# Kink-pair weight in mean-field and kinetically constrained ring polymers

**Premises and notation.** Two diabatic states, 0 and 1, depend on one nuclear coordinate $x$ and are joined by a constant real coupling $\Delta>0$:

$$H(x)=\begin{pmatrix}V_0(x)&\Delta\\ \Delta&V_1(x)\end{pmatrix},\qquad u(x)=V_1(x)-V_0(x).$$

We call $u$ the gap and write $\beta=1/k_BT$. The coordinate is classical, so all beads of the ring polymer share one value of $x$, and the momentum integral cancels from every ratio. The two-state system is treated quantum mechanically. A ring-polymer rate means here a statistical estimate: an equilibrium weight multiplied by a frequency, without a dynamical recrossing factor.

## Problem 1. Counting the kinks

*Write $W(x)=\mathrm{Tr}\,e^{-\beta H(x)}$ as a sum over the state labels of a ring of $n$ beads. Find the weights of the rings with no kink and with two kinks as $n\to\infty$.*

**Solution.** Split $H=V+\Delta X$, where $V=\mathrm{diag}(V_0,V_1)$ and $X$ is the matrix that exchanges the two states. With $b=\beta\Delta/n$, the Trotter formula and $X^2=1$ give

$$W=\lim_{n\to\infty}\mathrm{Tr}\left(e^{-\beta V/n}e^{-bX}\right)^n,\qquad e^{-bX}=\cosh b-X\sinh b .$$

Insert the two states between the factors. A bead with label $j$ contributes $e^{-\beta V_j/n}$, and a link between equal labels contributes $\cosh b$. A link between unequal labels is a *kink* and contributes $-\sinh b$. The *mean-field* ring polymer is obtained by summing over all labels, which leaves the coordinate with the weight $W(x)$.

**On the minus sign.** The ring closes, so the label changes an even number of times. Kinks come in pairs, and every configuration has positive weight.

**On the rings without kinks.** There are two of them. Since $\cosh^n b\to1$, their weights add up to

$$W_0=e^{-\beta V_0}+e^{-\beta V_1}.$$

**On the counting factor.** A ring with two kinks contains one arc of $l$ beads in state 1, with $1\le l\le n-1$. Going round in a fixed direction, the arc can start at any of the $n$ beads. Start and length specify each configuration once, so no further factor of 2 or 1/2 enters:

$$W_2^{(n)}=n\,\sinh^2 b\,\cosh^{n-2}b\,\sum_{l=1}^{n-1}e^{-\beta[(n-l)V_0+lV_1]/n}.$$

Let $s=l/n$ be the share of the ring in state 1. The sum becomes $n$ times an integral over $s$, and $n^2\sinh^2b\to\beta^2\Delta^2$. The kink-pair weight is therefore

$$W_2=\beta^2\Delta^2\int_0^1 e^{-\beta[(1-s)V_0+sV_1]}\,ds. \tag{1}$$

## Problem 2. The weight away from resonance

*Evaluate (1) and confirm it from the eigenvalues of $H$. Find how it depends on the gap, and bound the weight of the rings with four or more kinks.*

**Solution.** The exponent is $-\beta V_0-s\beta u$, so

$$W_2=\beta\Delta^2\,\frac{e^{-\beta V_0}-e^{-\beta V_1}}{V_1-V_0}. \tag{2}$$

The eigenvalues of $H$ are $\bar V\pm\sqrt{u^2/4+\Delta^2}$, with $\bar V=(V_0+V_1)/2$. Hence

$$W=2e^{-\beta\bar V}\cosh\!\left(\beta\sqrt{u^2/4+\Delta^2}\right).$$

The derivative with respect to $\Delta^2$ at $\Delta=0$ is $2\beta e^{-\beta\bar V}\sinh(\beta u/2)/u$, which is the coefficient of $\Delta^2$ in (2).

**On the vanishing denominator.** The numerator of (2) vanishes with it. Divide $W_2$ by the Boltzmann factor of the lower diabat:

$$w(u)=\frac{W_2}{e^{-\beta\min(V_0,V_1)}}=\beta\Delta^2\,\frac{1-e^{-\beta|u|}}{|u|}. \tag{3}$$

At resonance $w(0)=\beta^2\Delta^2$. For $\beta|u|\gg1$,

$$w(u)\simeq\frac{\beta\Delta^2}{|u|}.$$

**On why the decay is algebraic.** If $r$ is the share of the ring in the upper state, then $w=\beta^2\Delta^2\int_0^1e^{-r\beta|u|}dr$. An arc of given length is suppressed exponentially by the gap. The length is free, however, and arcs with $r<1/(\beta|u|)$ cost less than $k_BT$. A growing gap narrows this range of lengths in proportion to $1/|u|$. The resulting tail is $-\beta$ times the second-order shift $-\Delta^2/|u|$ of the lower level, so these kink pairs describe the equilibrium lowering of that level.

**On stopping at one pair.** Put $f(y)=\cosh\sqrt y$, so that $W=2e^{-\beta\bar V}f(y_0+\beta^2\Delta^2)$ with $y_0=\beta^2u^2/4$. The coefficient of $y^j$ in $f''$ is that in $f'$ divided by $2(2j+3)$. Thus $0\le f''\le f'/6$ for $y\ge0$, and $f'(y_0+t)$ lies between $f'(y_0)$ and $f'(y_0)e^{t/6}$ for $t\ge0$. Integration over $t$ from 0 to $\beta^2\Delta^2$ gives

$$W_2\le W-W_0\le W_2\,e^{\beta^2\Delta^2/6}. \tag{4}$$

For $\beta\Delta\ll1$ a single pair thus carries nearly all the kinked weight, at every value of the gap. We assume $\beta\Delta\ll1$ from here on.

**On where a rate gets its $\Delta^2$.** The full weight at the crossing, $2e^{-\beta V_0}\cosh\beta\Delta$, stays finite as $\Delta\to0$. An estimate proportional to it would not vanish when the states are uncoupled. Counting the kinked rings instead supplies the factor $\Delta^2$.

## Problem 3. The rate to be reproduced

*For the displaced parabolas*

$$V_0=\tfrac12Kx^2,\qquad V_1=\tfrac12K(x-d)^2-\varepsilon,\qquad \varepsilon\ge0,$$

*find the distribution of the gap in state 0 and the golden-rule rate from 0 to 1. Assume that $x$ stays in thermal equilibrium in state 0 and is slow enough to count as frozen during a transition.*

**Solution.** With the reorganisation energy $\lambda=Kd^2/2$, the gap is $u=\lambda-\varepsilon-Kdx$. In state 0 the coordinate is Gaussian with mean zero and variance $1/(\beta K)$. Write $N(u;m,v)=e^{-(u-m)^2/2v}/\sqrt{2\pi v}$ for a normalised Gaussian. The gap then has the distribution

$$p(u)=N(u;\lambda-\varepsilon,v),\qquad v=\frac{2\lambda}{\beta}.$$

Under the stated premises Fermi's golden rule is the thermal average of $(2\pi/\hbar)\Delta^2\delta(u)$:

$$k_{\rm GR}=\frac{2\pi\Delta^2}{\hbar}\,p(0)=k_{\max}\,e^{-\beta(\lambda-\varepsilon)^2/4\lambda},\qquad k_{\max}=\frac{2\pi\Delta^2}{\hbar\sqrt{2\pi v}}. \tag{5}$$

**On the origin of the turnover.** The delta function selects the crossing point, which lies $(\lambda-\varepsilon)^2/4\lambda$ above the minimum of $V_0$. This height falls to zero at $\varepsilon=\lambda$ and then rises again. The rate therefore increases with $\varepsilon$ in the *normal regime*, $\varepsilon<\lambda$, and decreases in the *inverted regime*, $\varepsilon>\lambda$.

## Problem 4. The mean-field estimate has no turnover

*Let $Z_0=\int e^{-\beta V_0}dx$ and $P=Z_0^{-1}\int W_2\,dx$. Define $k_{\rm MF}=\nu P$, with the frequency fixed by convention at $\nu=2\pi/(\beta\hbar)$. Show that $k_{\rm MF}$ increases with $\varepsilon$, and find where its weight lies when $\varepsilon$ is large.*

**Solution.** By (1), $P$ is $\beta^2\Delta^2$ times the average of $e^{-s\beta u}$ over $p(u)$ and over $s$. Completing the square gives

$$p(u)\,e^{-s\beta u}=e^{-\beta F(s)}\,N(u;m_s,v), \tag{6}$$

where

$$F(s)=\lambda s(1-s)-s\varepsilon,\qquad m_s=\lambda-\varepsilon-2\lambda s.$$

Thus $F(s)$ is the free energy of a ring with share $s$, measured from state 0 and without the kink factors, and $m_s$ is the mean gap of that ring. Integration over $u$ leaves

$$k_{\rm MF}=\nu\beta^2\Delta^2\int_0^1e^{-\beta F(s)}\,ds. \tag{7}$$

Since $\partial F/\partial\varepsilon=-s$,

$$\frac{\partial k_{\rm MF}}{\partial\varepsilon}=\nu\beta^3\Delta^2\int_0^1s\,e^{-\beta F(s)}\,ds>0 .$$

The estimate has the $\Delta^2$ scaling of (5) but no inverted regime.

**On reweighting the arcs.** Insert into (7) any factor $\rho(s)\ge0$ that is independent of $\varepsilon$, for instance one that removes short arcs or selects $s=1/2$. The integrand of the derivative acquires the same factor and stays non-negative. No such selection of arc lengths produces a turnover.

**On where the weight lies.** With $r=1-s$, the free energy is $F=-\varepsilon+(\lambda+\varepsilon)r-\lambda r^2$. Let $\beta\varepsilon\to\infty$ at fixed $\beta\lambda$. The contributing range of $r$ shrinks as $1/[\beta(\lambda+\varepsilon)]$, and within it $\beta\lambda r^2$ tends to zero. Hence

$$P\simeq e^{\beta\varepsilon}\,\frac{\beta\Delta^2}{\lambda+\varepsilon}. \tag{8}$$

The first factor is the weight of the product well relative to the reactant well. The second is the tail of (3) at the product minimum, where $|u|=\lambda+\varepsilon$. In this limit $P$ counts short kink pairs at the bottom of the product well, far from the crossing.

## Problem 5. Choosing the bottleneck does not restore the turnover

*Treat $s$ as a reaction coordinate that runs from reactant to product. For each $\varepsilon$, place the dividing surface at the share of least weight, and define*

$$k_{\rm b}=k_{\max}\,e^{-\beta F^\ddagger},\qquad F^\ddagger=\max_{0\le s\le1}F(s).$$

*The prefactor is chosen to match (5) at $\varepsilon=\lambda$. Compare $k_{\rm b}$ with $k_{\rm GR}$.*

**Solution.** This choice of $s$ depends on $\varepsilon$, so the reweighting argument of Problem 4 does not cover it. The function $F$ is concave, and $F'(s)=m_s$. It is stationary at

$$s^*=\frac{\lambda-\varepsilon}{2\lambda},\qquad F(s^*)=\frac{(\lambda-\varepsilon)^2}{4\lambda}.$$

For $0\le\varepsilon\le\lambda$ this point lies in the allowed interval, and $k_{\rm b}=k_{\rm GR}$. For $\varepsilon>\lambda$ it lies at negative $s$. Then $F$ decreases throughout $[0,1]$, and its maximum is $F(0)=0$. Therefore

$$k_{\rm b}=k_{\max},\qquad \frac{k_{\rm b}}{k_{\rm GR}}=e^{\beta(\varepsilon-\lambda)^2/4\lambda}\qquad(\varepsilon>\lambda). \tag{9}$$

**On why the normal regime comes out right.** The condition $F'(s)=0$ is the condition $m_s=0$. A ring at an interior bottleneck has its gap distribution centred on resonance, although nothing has imposed this.

**On why the inverted regime does not.** A ring with share $s$ moves in the potential $(1-s)V_0+sV_1$, whose minimum is at $x=sd$, between the two diabatic minima. The crossing is at $x=s^*d$. For $\varepsilon>\lambda$ it lies outside that interval, and centring the ring there would take a negative number of beads in state 1. Problem 6 imposes the resonance condition on the coordinate instead.

## Problem 6. The kinetic constraint

*Define the kinetically constrained ring polymer by multiplying the weight of each kinked configuration by*

$$g_\sigma(u)=\frac{1}{\beta}\,N(u;0,\sigma^2)=\frac{e^{-u^2/2\sigma^2}}{\sqrt{2\pi}\,\beta\sigma},$$

*where the width $\sigma$ is an energy. Find $k_\sigma=\nu Z_0^{-1}\int g_\sigma W_2\,dx$, its limit as $\sigma\to0$, and bounds on its deviation from $k_{\rm GR}$.*

**Solution.** By (2),

$$k_\sigma=\nu\beta^2\Delta^2\int p(u)\,g_\sigma(u)\,\frac{1-e^{-\beta u}}{\beta u}\,du .$$

As $\sigma\to0$, the penalty $g_\sigma$ tends to $\delta(u)/\beta$. The last factor equals 1 at $u=0$, so

$$\lim_{\sigma\to0}k_\sigma=\nu\beta\Delta^2p(0)=k_{\rm GR} \tag{10}$$

in the normal and the inverted regime alike.

**On what each ingredient supplies.** The kink pair gives $\Delta^2$. The penalty gives $p(0)$, and with it the dependence on $\varepsilon$ and $\lambda$. The frequency $\nu=2\pi/(\beta\hbar)$ is a calibration that makes the constant in (10) agree with the golden rule; it contains none of $\Delta$, $\varepsilon$ and $\lambda$. Rings without kinks keep their weights, so the populations of the two wells are unchanged at zeroth order in $\Delta$.

**On finite width.** Return to the integral over $s$ and use (6). The overlap of two Gaussians is

$$\int N(u;m_s,v)\,N(u;0,\sigma^2)\,du=N(0;m_s,v+\sigma^2).$$

Also $\beta F(s)=(m_0^2-m_s^2)/2v$, where $m_0=\lambda-\varepsilon$. The factor $e^{-m_0^2/2v}$ is the exponential in (5), so

$$\frac{k_\sigma}{k_{\rm GR}}=\sqrt{\frac{v}{v+\sigma^2}}\int_0^1\exp\!\left[\frac{m_s^2\,\sigma^2}{2v(v+\sigma^2)}\right]ds. \tag{11}$$

**On how narrow is narrow enough.** The mean gap $m_s$ runs linearly from $\lambda-\varepsilon$ to $-(\lambda+\varepsilon)$, so $0\le m_s^2\le(\lambda+\varepsilon)^2$. With $v=2\lambda/\beta$, equation (11) gives

$$\sqrt{\frac{v}{v+\sigma^2}}\;\le\;\frac{k_\sigma}{k_{\rm GR}}\;\le\;\exp\!\left[\frac{\beta^2\sigma^2(\lambda+\varepsilon)^2}{8\lambda^2}\right]. \tag{12}$$

The two conditions $\sigma^2\ll v$ and $\beta\sigma(\lambda+\varepsilon)\ll\lambda$ are therefore sufficient for $k_\sigma\simeq k_{\rm GR}$. The average of $m_s^2$ over $s$ is $\varepsilon^2+\lambda^2/3$, so the expansion of (11) begins

$$\frac{k_\sigma}{k_{\rm GR}}=1+\frac{\sigma^2}{2v^2}\left(\varepsilon^2+\frac{\lambda^2}{3}-v\right)+O(\sigma^4).$$

To hold a given accuracy far into the inverted regime, the width must shrink in proportion to $1/\varepsilon$.

## Problem 7. A strongly detuned double quantum dot in silicon

*In a model double dot, states 0 and 1 place one electron in the left or the right dot. The detuning $\varepsilon$ is the energy difference between the two relaxed charge configurations. The tunnel coupling is assumed to be $\Delta$ = 0.001 meV, so the splitting at resonance is $2\Delta$.*

*The coordinate is the charge $Q$ on a nearby electrode that exchanges charge with ground. It is assumed to be classical, thermal and slow in the sense of Problem 3. Moving the electron shifts the equilibrium value of $Q$ by $\chi e$, with an assumed $\chi$ = 0.25. The electrode is modelled as a sphere of assumed radius $a$ = 15 nm embedded in silicon. The static dielectric constant is $\epsilon_r$ = 11.7 (compiled value at 300 K, Ioffe Institute), and it is assumed to hold at the working temperature of 0.5 K.*

*Compare the four rates at detunings from 0.1 to 0.8 meV, with an assumed penalty width $\sigma$ = 0.005 meV.*

**Solution.** The capacitance is $C=4\pi\epsilon_r\epsilon_0a$, and the diabats are

$$V_0=\frac{Q^2}{2C},\qquad V_1=\frac{(Q-\chi e)^2}{2C}-\varepsilon .$$

These are the parabolas of Problem 3 with $x=Q$, $K=1/C$ and $d=\chi e$. Hence

$$\lambda=\frac{\chi^2e^2}{8\pi\epsilon_r\epsilon_0a},$$

which is 0.256 meV. The thermal energy is 0.0431 meV, so $\beta\lambda$ = 5.95. The gap fluctuates with a standard deviation $\sqrt v$ of 0.149 meV, and $k_{\max}$ is 2.56 × 10⁷ s⁻¹. These values and those below belong to the model.

**On the small parameter.** The smallest detuning is 100 times the tunnel coupling. The average over $Q$ nevertheless includes the crossing, where the gap vanishes. The restriction to one kink pair is justified by (4): here $\beta\Delta$ = 0.0232, and further pairs add at most a fraction 9.0 × 10⁻⁵ to the kinked weight.

Equations (5), (7), (9) and (11) give:

| $\varepsilon$ (meV) | $k_{\rm GR}$ (s⁻¹) | $k_{\rm MF}$ (s⁻¹) | $k_{\rm b}$ (s⁻¹) | $k_\sigma$ (s⁻¹) | $k_\sigma/k_{\rm GR}$ |
|---|---|---|---|---|---|
| 0.1 | 1.47 × 10⁷ | 3.93 × 10⁸ | 1.47 × 10⁷ | 1.47 × 10⁷ | 1.0003 |
| 0.25 | 2.56 × 10⁷ | 7.04 × 10⁹ | 2.56 × 10⁷ | 2.56 × 10⁷ | 1.0016 |
| 0.4 | 1.61 × 10⁷ | 1.66 × 10¹¹ | 2.56 × 10⁷ | 1.61 × 10⁷ | 1.0041 |
| 0.6 | 1.77 × 10⁶ | 1.29 × 10¹³ | 2.56 × 10⁷ | 1.79 × 10⁶ | 1.0093 |
| 0.8 | 3.20 × 10⁴ | 1.07 × 10¹⁵ | 2.56 × 10⁷ | 3.25 × 10⁴ | 1.0165 |

**On the mean-field column.** It rises from row to row, while the golden-rule rate falls through the last three rows, which lie in the inverted regime. At the largest detuning, the relative kink weight (3) at the product minimum is still 0.0408 of its value at resonance. The Boltzmann factor there exceeds that at the crossing by $e^{\beta(\lambda+\varepsilon)^2/4\lambda}$, which is 9.28 × 10¹⁰. The algebraic tail does not offset this gain. The product-well formula (8) gives 1.05 × 10¹⁵ s⁻¹, within 3 percent of the tabulated $k_{\rm MF}$.

**On the bottleneck column.** It agrees with the golden rule in the first two rows and stays at $k_{\max}$ in the other three. At the largest detuning it is too high by a factor of 802.

**On the constrained column.** The bounds (12) confine $k_\sigma/k_{\rm GR}$ between 0.9994 and 1.0290 over the whole range of detunings. With the same kink-pair weight and the same frequency $\nu$ as the mean-field estimate, the Gaussian penalty gives an interdot transfer rate that turns over and follows the golden rule to within 3 percent.

Where do the three estimates part from the golden rule as the detuning grows? The plot shows all four rates against $\varepsilon$ at $T$ = 0.5 K, $\lambda$ = 0.256 meV, $\Delta$ = 0.001 meV and $\sigma$ = 0.005 meV. The mean-field estimate lies above $k_{\rm GR}$ and rises throughout, $k_{\rm b}$ follows $k_{\rm GR}$ up to $\varepsilon=\lambda$ and then stays at $k_{\max}$, and $k_\sigma$ cannot be told from $k_{\rm GR}$ on this scale in either regime.

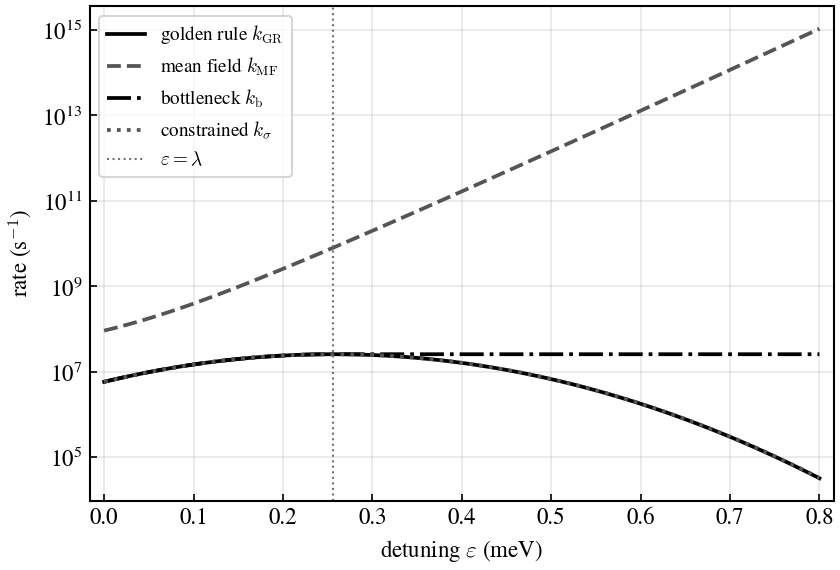

